\section*{Copper capture time at parallel misfit dislocations}

\subsection*{Model and conventions}

Copper is dissolved in a model semiconductor stack that contains parallel misfit dislocations below an epitaxial layer. The lines have spacing $p$ within each buried interface. Successive interfaces are also $p$ apart, with their lines directly above one another. The number of lines per unit area normal to them is $\rho=1/p^2$. The epitaxial layer extends $p/2$ above the uppermost interface, and the stack ends $p/2$ below the lowest one. Neither outer face passes copper, and the array extends without limit sideways.

Copper diffuses with a uniform coefficient $D$, without drift. A dislocation captures every copper atom that reaches the radius $r_0$ and releases none. The concentration of dissolved copper is uniform at the start. Mirror symmetry then gives each line a square cell of area $1/\rho$ with no flux through its sides. The model replaces this square by a circle of equal area and radius $R$. The capture time $\tau$ is the reciprocal of the slowest decay rate $\lambda_1$, and $\ln$ is the natural logarithm.

\subsection*{Results}

For $R\gg r_0$ the slowest decay rate is
\begin{equation}
\lambda_1=\frac1\tau\simeq\frac{2\pi D\rho}{\Lambda},\qquad
\Lambda=\ln\frac{R}{r_0}-\frac34,\qquad \pi R^2\rho=1 .
\label{rate}
\end{equation}

Let two stacks share $D$ and $r_0$ but have densities $\rho_1<\rho_2$ and capture times $\tau_1,\tau_2$. Then
\begin{equation}
D=\frac{\ln(\rho_2/\rho_1)}{4\pi(\rho_1\tau_1-\rho_2\tau_2)},\qquad
r_0=R_1\,e^{-3/4-\Lambda_1},\qquad
\Lambda_i=2\pi D\rho_i\tau_i .
\label{inverse}
\end{equation}

With $G=\tfrac12\ln(\rho_2/\rho_1)$, small errors in the data carry through as
\begin{equation}
G\,d\ln D=-\Lambda_1\,d\ln\tau_1+\Lambda_2\,d\ln\tau_2
-(\Lambda_1+\tfrac12)\,d\ln\rho_1+(\Lambda_2+\tfrac12)\,d\ln\rho_2 ,
\label{errD}
\end{equation}
\begin{equation}
\begin{aligned}
G\,d\ln r_0={}&\Lambda_1\Lambda_2\,(d\ln\tau_1-d\ln\tau_2)\\
&+\Lambda_2(\Lambda_1+\tfrac12)\,d\ln\rho_1-\Lambda_1(\Lambda_2+\tfrac12)\,d\ln\rho_2 .
\end{aligned}
\label{errr}
\end{equation}

\subsection*{Problem}

The following readings are made for this exercise and rounded as data are. Both stacks are held at the same temperature. Each capture time comes from the late slope of the logarithm of the dissolved copper content against time.

\begin{center}
\begin{tabular}{lcc}
Stack & $\rho$ (cm$^{-2}$) & $\tau$\\ \hline
1, sparse & 1.00 × 10⁶ & 3.85 s\\
2, dense & 1.00 × 10⁸ & 26.0 ms
\end{tabular}
\end{center}

The relative standard error is 1.0 \% for each time and 1.0 \% for each density, and the four errors are independent. Find $D$ and $r_0$ with their standard errors. Then predict the capture time of a third stack with the same $D$ and $r_0$ and the density $\rho_3=$ 1.00 × 10⁷ cm$^{-2}$, the geometric mean of the two nominal densities.

\subsection*{Answer}

The cell radii are $R_1=$ 5.64 $\mu$m and $R_2=$ 0.564 $\mu$m. The products $\rho_1\tau_1=$ 3.85 × 10⁶ s/cm$^2$ and $\rho_2\tau_2=$ 2.60 × 10⁶ s/cm$^2$, put into \eqref{inverse}, give
\begin{center}
$D=$ 2.93 × 10⁻⁷ cm$^2$/s, \qquad $r_0=$ 2.22 nm,
\end{center}
with $\Lambda_1=$ 7.09 and $\Lambda_2=$ 4.79.

The relative standard error of $D$ is 5.5 \%. The standard error of $\ln r_0$ is 0.31, so the interval of one standard error runs from 1.6 nm to 3.0 nm. The predicted capture time is $\tau_3=$ 0.323 s, with a relative standard error of 1.1 \%. The data thus fix the prediction more closely than either parameter.

The product $\rho\tau$ falls along a straight line against the logarithm of the density, with the predicted third stack midway between the two readings. The line is \eqref{rate} with $D=$ 2.93 × 10⁻⁷ cm$^2$/s and $r_0=$ 2.22 nm held fixed, so it passes through both readings by construction.

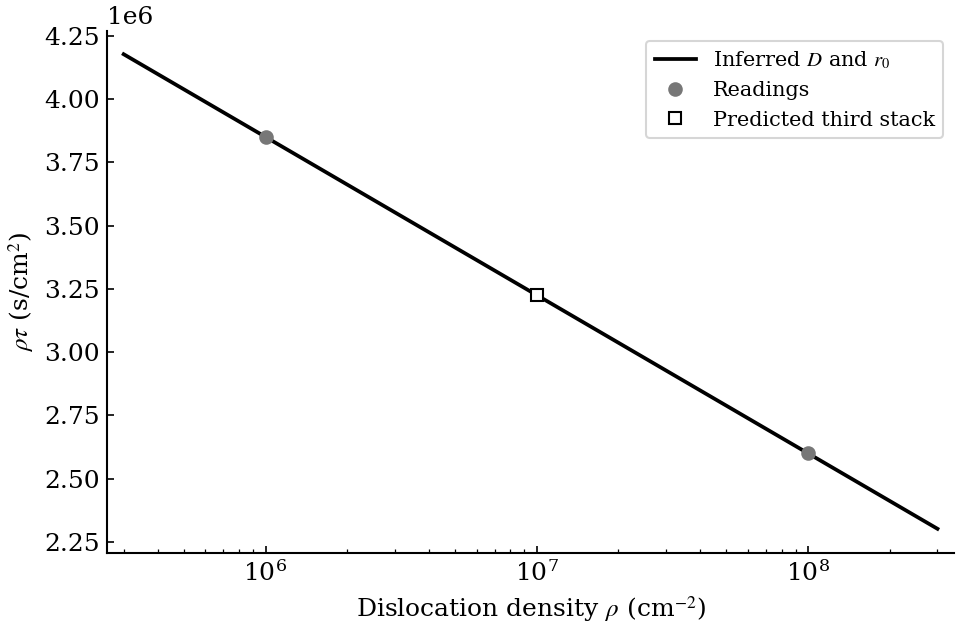

\subsection*{Proof of the decay rate}

In the circular cell the concentration $c(r,t)$ obeys
\begin{equation}
\frac{\partial c}{\partial t}=\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c}{\partial r}\right),\qquad
c(r_0,t)=0,\qquad \left.\frac{\partial c}{\partial r}\right|_{R}=0 .
\end{equation}
A mode $c=u(r)e^{-\lambda t}$ has $\lambda=Dk^2$. The solution that vanishes at $r_0$ is
\begin{equation}
u(r)=J_0(kr)\,Y_0(kr_0)-Y_0(kr)\,J_0(kr_0).
\end{equation}
Set $x=kR$, $\varepsilon=r_0/R$ and $L=\ln(R/r_0)$. Since $J_0'=-J_1$ and $Y_0'=-Y_1$, zero flux at $R$ requires
\begin{equation}
J_1(x)\,Y_0(\varepsilon x)=Y_1(x)\,J_0(\varepsilon x).
\label{char}
\end{equation}

The smallest root tends to zero as $L$ grows. To show this, insert the trial function $\ln(r/r_0)$ into the Rayleigh quotient, which bounds the lowest eigenvalue from above:
\begin{equation}
x^2\le \frac{R^2\int_{r_0}^{R}r^{-1}\,dr}{\int_{r_0}^{R}r\ln^2(r/r_0)\,dr}
=\frac{2L}{L^2-L+\frac12-\frac12\varepsilon^2}.
\end{equation}
The right side vanishes as $L\to\infty$, so expansions for small $x$ apply to the slowest mode.

For small $\varepsilon x$, $J_0(\varepsilon x)\to1$ and $Y_0(\varepsilon x)\to(2/\pi)[\ln(\varepsilon x/2)+\gamma]$, where $\gamma$ is Euler's constant. The corrections are of order $\varepsilon^2x^2$, apart from a logarithm, and $\varepsilon=e^{-L}$. They therefore fall faster than any power of $1/L$. Without them, \eqref{char} becomes
\begin{equation}
L=g(x),\qquad g(x)=\ln\frac x2+\gamma-\frac{\pi}{2}\frac{Y_1(x)}{J_1(x)} .
\label{g}
\end{equation}
The series of the two Bessel functions are
\begin{equation}
\begin{aligned}
J_1(x)&=\frac x2\left(1-\frac{x^2}{8}+\frac{x^4}{192}-\dots\right),\\
\frac{\pi}{2}Y_1(x)&=\left(\ln\frac x2+\gamma\right)J_1(x)-\frac1x-\frac x4+\frac{5x^3}{64}-\dots
\end{aligned}
\end{equation}
The logarithms cancel in $g$, and division gives
\begin{equation}
L=\frac{1/x+x/4-5x^3/64+\dots}{J_1(x)}=\frac{2}{x^2}+\frac34-\frac{7x^2}{96}+\dots
\label{series}
\end{equation}
To leading order $x^2=2/\Lambda$. Inserting this in the last term yields
\begin{equation}
\frac{2}{x^2}=\Lambda+\frac{7}{48\Lambda}+O(\Lambda^{-2}).
\label{next}
\end{equation}
Because $1/R^2=\pi\rho$, the rate is $\lambda_1=Dx^2/R^2=\pi\rho Dx^2$. The first term of \eqref{next} gives \eqref{rate}.

The second root of \eqref{char} tests the use of a single slope. At the inferred parameters the second mode decays 59.0 times as fast as the slowest in stack 1 and 42.4 times as fast in stack 2. During one capture time its amplitude relative to the slowest mode therefore falls by the factors $e^{-a}$ with $a=$ 58.0 and $a=$ 41.4.

\subsection*{Proof of the inversion}

Define $q_i=2\pi\rho_i\tau_i$. Equation \eqref{rate} then reads
\begin{equation}
Dq_i=\Lambda_i=\ln R_i-\ln r_0-\tfrac34 .
\end{equation}
Subtracting the two equations removes $r_0$. As $R_i=(\pi\rho_i)^{-1/2}$,
\begin{equation}
D(q_1-q_2)=\Lambda_1-\Lambda_2=\ln\frac{R_1}{R_2}=\frac12\ln\frac{\rho_2}{\rho_1}=G .
\label{diff}
\end{equation}
This is the first formula of \eqref{inverse}. The equation for stack 1 then gives $r_0$. A positive $D$ requires $\rho_1\tau_1>\rho_2\tau_2$, which the readings satisfy.

\subsection*{Proof of the error formulas}

Differentiate $D=G/(q_1-q_2)$:
\begin{equation}
d\ln D=\frac{dG}{G}-\frac{dq_1-dq_2}{q_1-q_2} .
\end{equation}
Here $dG=\frac12(d\ln\rho_2-d\ln\rho_1)$ and $dq_i=q_i(d\ln\rho_i+d\ln\tau_i)$. By \eqref{diff}, $q_i/(q_1-q_2)=\Lambda_i/G$. Collecting terms gives \eqref{errD}.

For the capture radius, $\ln r_0=-\frac12\ln(\pi\rho_1)-\frac34-\Lambda_1$, so
\begin{equation}
d\ln r_0=-\tfrac12\,d\ln\rho_1-\Lambda_1\left(d\ln D+d\ln\rho_1+d\ln\tau_1\right).
\end{equation}
Insert \eqref{errD} and use $\Lambda_1-G=\Lambda_2$. The coefficient of $d\ln\tau_1$, for example, is $-\Lambda_1+\Lambda_1^2/G=\Lambda_1\Lambda_2/G$. The other three follow in the same way and complete \eqref{errr}.

Let $s_\tau$ and $s_\rho$ be the relative standard errors of a time and a density. Independent errors add in squares:
\begin{equation}
\begin{aligned}
G^2s_D^2={}&(\Lambda_1^2+\Lambda_2^2)s_\tau^2
+\left[(\Lambda_1+\tfrac12)^2+(\Lambda_2+\tfrac12)^2\right]s_\rho^2,\\
G^2s_{\ln r_0}^2={}&2\Lambda_1^2\Lambda_2^2s_\tau^2
+\left[\Lambda_2^2(\Lambda_1+\tfrac12)^2+\Lambda_1^2(\Lambda_2+\tfrac12)^2\right]s_\rho^2 .
\end{aligned}
\end{equation}
The factor $\Lambda_1\Lambda_2/G=$ 14.8 multiplies a relative error of either time on its way into $\ln r_0$.

Each reading enters \eqref{errD} and \eqref{errr} with opposite signs, so the errors of $\ln D$ and $\ln r_0$ are negatively correlated. Their correlation coefficient is −0.982.

\subsection*{Proof of the prediction}

At $\rho_3=\sqrt{\rho_1\rho_2}$, $\ln R_3$ is the mean of $\ln R_1$ and $\ln R_2$. Hence $\Lambda_3=\frac12(\Lambda_1+\Lambda_2)$, and
\begin{equation}
\tau_3=\frac{\Lambda_3}{2\pi D\rho_3}=\frac{\rho_1\tau_1+\rho_2\tau_2}{2\rho_3} .
\end{equation}
For the errors, $\rho_3$ stays at its stated value while the two measured densities vary. Then $d\Lambda_3=-d\ln r_0$ and
\begin{equation}
d\ln\tau_3=-\frac{d\ln r_0}{\Lambda_3}-d\ln D .
\end{equation}
With \eqref{errD}, \eqref{errr} and $\Lambda_1-\Lambda_3=\Lambda_3-\Lambda_2=G/2$ this becomes
\begin{equation}
d\ln\tau_3=\frac{\Lambda_1\,d\ln\tau_1+\Lambda_2\,d\ln\tau_2
+(\Lambda_1+\frac12)\,d\ln\rho_1+(\Lambda_2+\frac12)\,d\ln\rho_2}{\Lambda_1+\Lambda_2}.
\end{equation}
The factor $1/G$ has cancelled. Comparison with \eqref{errD} shows that the standard error is $s_{\tau_3}=G\,s_D/(\Lambda_1+\Lambda_2)$.

\subsection*{Shift from the next term}

By \eqref{next}, the capture time exceeds the value from \eqref{rate} by the relative amount $\delta_i=7/(48\Lambda_i^2)$ to this order. The correction to the inferred parameters follows by setting $d\ln\tau_i=-\delta_i$ in \eqref{errD} and \eqref{errr}:
\begin{equation}
\Delta\ln D=-\frac{7}{48\Lambda_1\Lambda_2},\qquad
\Delta\ln r_0=\frac{7}{48}\left(\frac1{\Lambda_1}+\frac1{\Lambda_2}\right).
\end{equation}
For the readings these are −0.0043 and 0.051, both smaller in magnitude than the standard errors.

A numerical inversion of \eqref{g} confirms the shifts. Put $x_i=R_i/\sqrt{D\tau_i}$ and solve $g(x_1)-g(x_2)=G$ for $D$; then $r_0=R_1e^{-g(x_1)}$. The result is $D=$ 2.92 × 10⁻⁷ cm$^2$/s and $r_0=$ 2.34 nm. Both values lie within one standard error of those from \eqref{inverse}.